# Transport-limited stripping of a copper inhibitor film

**Conventions.** The wafer is the plane $z=0$, with the liquid at $z>0$. It turns at angular speed $\omega$ (rad/s) in liquid of kinematic viscosity $\nu$. The film holds an amount $N$ of inhibitor per area (mol/m²), equal everywhere. The dissolved inhibitor has concentration $c$ and diffusivity $D$; its flux $j$ counts positive into the liquid.

**Premises.**

- The flow is steady, laminar and incompressible. The wafer acts as an infinite disc, and the distant liquid does not rotate.
- Dissolution at the surface is fast enough to hold $c=c_s$ at $z=0$ while film remains. The distant liquid is clean, $c\to0$.
- No reaction in the liquid creates or consumes the dissolved inhibitor.
- The film is sparingly soluble: $c_s$ is far below the molar density $\rho$ of the film. The film is thin against the diffusion layer, so the surface stays at $z=0$.

## Problem 1. Flow towards the wafer

With $\zeta=z\sqrt{\omega/\nu}$, von Kármán's similarity flow is
$$v_r=r\omega F(\zeta),\quad v_\varphi=r\omega G(\zeta),\quad v_z=\sqrt{\nu\omega}\,H(\zeta),$$
$$H'=-2F,\quad F''=F^2-G^2+HF',\quad G''=2FG+HG',$$
where $F(0)=H(0)=0$, $G(0)=1$ and $F(\infty)=G(\infty)=0$. Its wall slope $F'(0)=a=$ 0.51023 is given. Find $v_z$ near the wafer to third order in $\zeta$.

**Solution.** At the wall the radial equation gives $F''(0)=-G(0)^2=-1$. Hence
$$F=a\zeta-\tfrac12\zeta^2+O(\zeta^3).$$
Integrating $H'=-2F$ from $H(0)=0$:
$$H=-a\zeta^2+\tfrac13\zeta^3+O(\zeta^4).$$
The leading term is
$$v_z=-bz^2,\qquad b=a\,\omega^{3/2}\nu^{-1/2}.$$
The minus sign means flow towards the wafer. This $v_z$ does not depend on $r$.

## Problem 2. Diffusion layer

Take $v_z=-bz^2$ throughout the diffusion layer. Find the steady concentration gradient and the layer thickness $\delta$, defined by $j=Dc_s/\delta$.

**Solution.** The steady balance is
$$v_r\,\partial_r c+v_z\,\partial_z c=D\nabla^2c.$$
The boundary values and $v_z$ are independent of $r$, so a profile $c(z)$ satisfies it:
$$Dc''=-bz^2c'.$$
One integration gives
$$c'(z)=c'(0)\,e^{-(z/L)^3},\qquad L=\left(\frac{3D}{b}\right)^{1/3}.$$
A second integration, from $c(0)=c_s$ to $c(\infty)=0$, gives
$$-c_s=c'(0)\int_0^\infty e^{-(z/L)^3}dz=c'(0)\,L\,\Gamma(\tfrac43).$$
Since $j=-Dc'(0)$,
$$\delta=\Gamma(\tfrac43)\,L=\Gamma(\tfrac43)\left(\frac3a\right)^{1/3}D^{1/3}\nu^{1/6}\omega^{-1/2}.$$
The thickness is the same at every radius.

The relative concentration $c/c_s$ is plotted against $z/\delta$, a scaling in which the steady profile is the same for all $D$, $\nu$ and $\omega$. It leaves the wall along the straight line that reaches zero at $z=\delta$, then bends away into a tail. At $z=\delta$ the concentration is still 15 % of $c_s$.

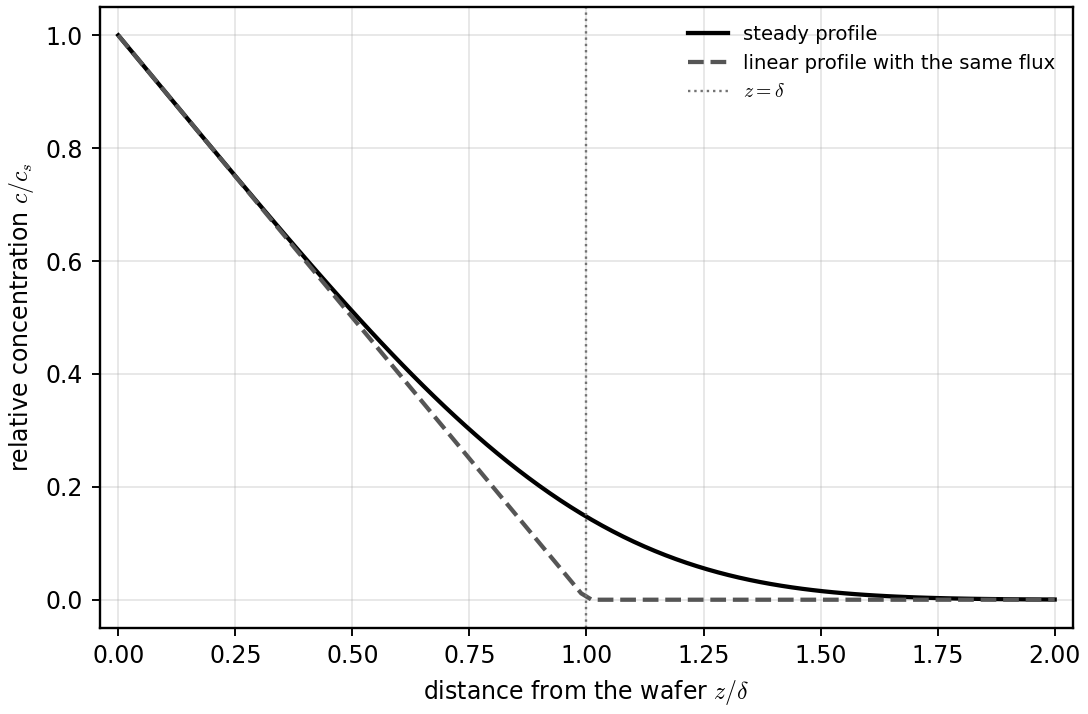

## Problem 3. Stripping time

Find the steady flux and the time to remove the film.

**Solution.** Insert $\delta$ into $j=Dc_s/\delta$:
$$j_s=K D^{2/3}\nu^{-1/6}\omega^{1/2}c_s,\qquad K=\frac{(a/3)^{1/3}}{\Gamma(4/3)}.$$
Numerically, $K=$ 0.620.

While film remains, $c(0)=c_s$ and the steady flux is constant. The remaining amount is therefore $N-j_st$. It reaches zero at
$$\boxed{t_s=\frac{N}{j_s}=\frac{N\,\nu^{1/6}}{K\,D^{2/3}\,\omega^{1/2}\,c_s}}$$
Both $N$ and $j_s$ are uniform, so all parts of the wafer clear together. Raising $\omega$ fourfold halves $t_s$.

## Problem 4. Role of the Schmidt number

Let $Sc=\nu/D$. Use the cubic term of Problem 1 to find the first correction to $t_s$ at high $Sc$.

**Solution.** In the variable $\zeta$ the balance reads $c''=Sc\,H\,c'$. Hence
$$c'\propto\exp\left[-Sc\,\frac{a\zeta^3}{3}+Sc\,\frac{\zeta^4}{12}\right].$$
Expand to first order in the quartic term and set $\zeta=\ell x$ with $\ell=(3/(a\,Sc))^{1/3}$. The relative growth of $\delta$ is
$$\varepsilon=\frac{Sc\,\ell^4}{12}\,\frac{\int_0^\infty x^4e^{-x^3}dx}{\int_0^\infty e^{-x^3}dx}
=\frac{\Gamma(5/3)}{36\,\Gamma(4/3)}\left(\frac3a\right)^{4/3}Sc^{-1/3}.$$
That is, $\varepsilon=$ 0.298 $\times\,Sc^{-1/3}$. The weaker inflow thickens the layer, and the time becomes $t_s(1+\varepsilon)$ to this order. As $Sc\to\infty$, $\varepsilon\to0$ and the boxed law follows.

## Problem 5. Start-up in clean liquid

At $t=0$ the film meets clean liquid in the established flow $v_z=-bz^2$. Bound the true stripping time $t_*$.

**Solution.** Now
$$\partial_tc=D\,\partial_z^2c+bz^2\,\partial_zc.$$
Let $c_\infty(z)$ be the steady profile. The difference $c_\infty-c$ obeys the same linear equation. It starts non-negative and vanishes at the wall and far away. By the maximum principle it stays non-negative, so $c\le c_\infty$.

*Upper bound.* Both profiles equal $c_s$ at the wall, so the lower one falls at least as steeply there. Thus $j(t)\ge j_s$ and $t_*\le N/j_s$.

*Lower bound.* Let $S(t)=\int_0^\infty c\,dz$ be the amount stored in the liquid per area. Integrating the equation over $z$ gives
$$\frac{dS}{dt}=j(t)-2b\int_0^\infty zc\,dz.$$
The last term is the loss by radial outflow. For $c_\infty$ it equals $j_s$; for $c\le c_\infty$ it is at most $j_s$. Therefore
$$N=\int_0^{t_*}j\,dt\le j_st_*+S_\infty.$$
The steady storage follows by parts:
$$S_\infty=-\int_0^\infty zc_\infty'\,dz=\frac{\Gamma(2/3)}{3\,\Gamma(4/3)^2}\,c_s\delta.$$
Together,
$$t_s\left(1-\frac{S_\infty}{N}\right)\le t_*\le t_s.$$
The steady formula thus holds when the film contains far more inhibitor than the diffusion layer stores.

## Problem 6. Copper-triazole layer in citric acid

A wafer of radius 150 mm turns at 1 revolution per second in a citric acid bath. Amounts count triazole units, and $c_s$ includes all dissolved triazole. One diffusivity is used for it.

Model parameters, all assumed:

| Quantity | Value |
|---|---|
| film thickness $h_f$ | 5 nm |
| triazole density in the film $\rho$ | 8000 mol/m³ |
| saturation concentration $c_s$ | 0.02 mol/m³ |
| diffusivity $D$ | 5 × 10⁻¹⁰ m²/s |
| kinematic viscosity $\nu$ | 10⁻⁶ m²/s |

Find the stripping time, and evaluate the corrections of Problems 4 and 5.

**Solution.**

1. Film amount: $N=\rho h_f=$ 4.00 × 10⁻⁵ mol/m².
2. Angular speed: $\omega=2\pi\times$ revolutions per second $=$ 6.28 rad/s.
3. Diffusion layer: $\delta=$ 51.0 µm.
4. Flux: $j_s=$ 1.96 × 10⁻⁷ mol/(m² s).
5. Stripping time:
$$t_s=\frac{N}{j_s}.$$
This gives $t_s=$ **204 s**.

**Checks within the model.**

- The flow length $\sqrt{\nu/\omega}$ is 0.399 mm, less than a hundredth of the wafer radius.
- The ratio $h_f/\delta$ is 9.8 × 10⁻⁵, and $c_s/\rho$ is 2.5 × 10⁻⁶. The surface displacement is small against $\delta$, and the film is sparingly soluble.
- $Sc=$ 2000, so $\varepsilon=$ 2.4 %. The time with this flow correction is 209 s.
- $S_\infty/N=$ 1.4 %. For the quadratic inflow, the start-up bounds are 201 s $\le t_*\le$ 204 s.

These times belong to the model with the assumed film and bath parameters. At fixed values of the other parameters, $t_s$ is proportional to $h_f$ and inversely proportional to $c_s$.